Two ordinary capacitors meet at a floating metal, with a constant voltage across the pair. If one leaks through a resistance $R$, its voltage decays at the fixed relative rate $-1/(RC)$, where $C$ is the sum of the capacitances. Now let the leaky one be a ferroelectric: in this Landau-model calculation, 10 nm of hafnium-zirconium oxide on 4 nm of non-leaking alumina, with $R=10^6\ \Omega\,\text{cm}^2$.

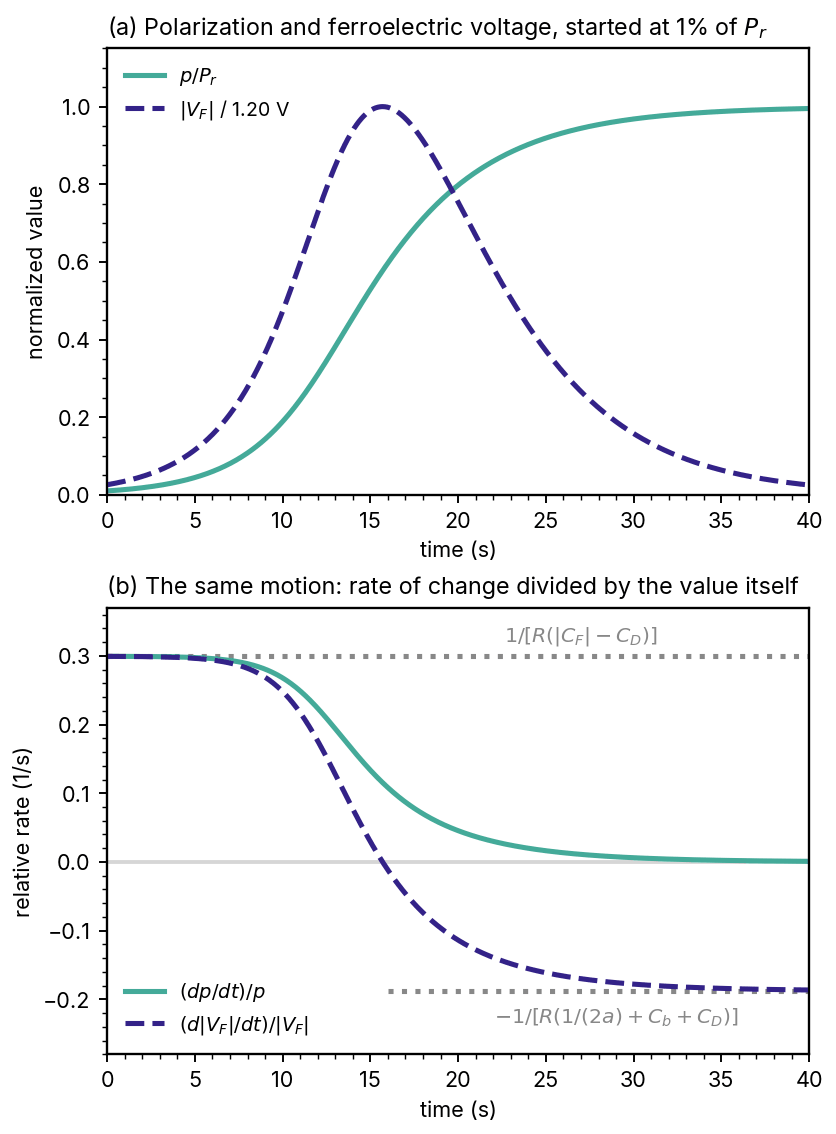

The rate law carries over, with $C$ now a differential capacitance that changes along the way.

Panel (a) shows what this permits: leakage first builds up the ferroelectric voltage $|V_F|$, then removes it. At the dashed peak the polarization $p$ is still climbing towards its remanent value $P_r$. Charge flows while the voltage stands still, so $C$ is infinite there.

Panel (b) measures $C$. The dashed curve starts near $0.30\ \text{s}^{-1}$, so $C\approx-3.3$ µF/cm². Subtracting alumina's 2.0 leaves about $-5.3$ for the ferroelectric. Repeat this at the right edge, and its share is positive: an ordinary discharge. Between the two, $C$ changes sign through infinity, where the dashed curve crosses zero.

All this assumes uniform polarization; in the same model, a wide film would split into domains long before leakage mattered.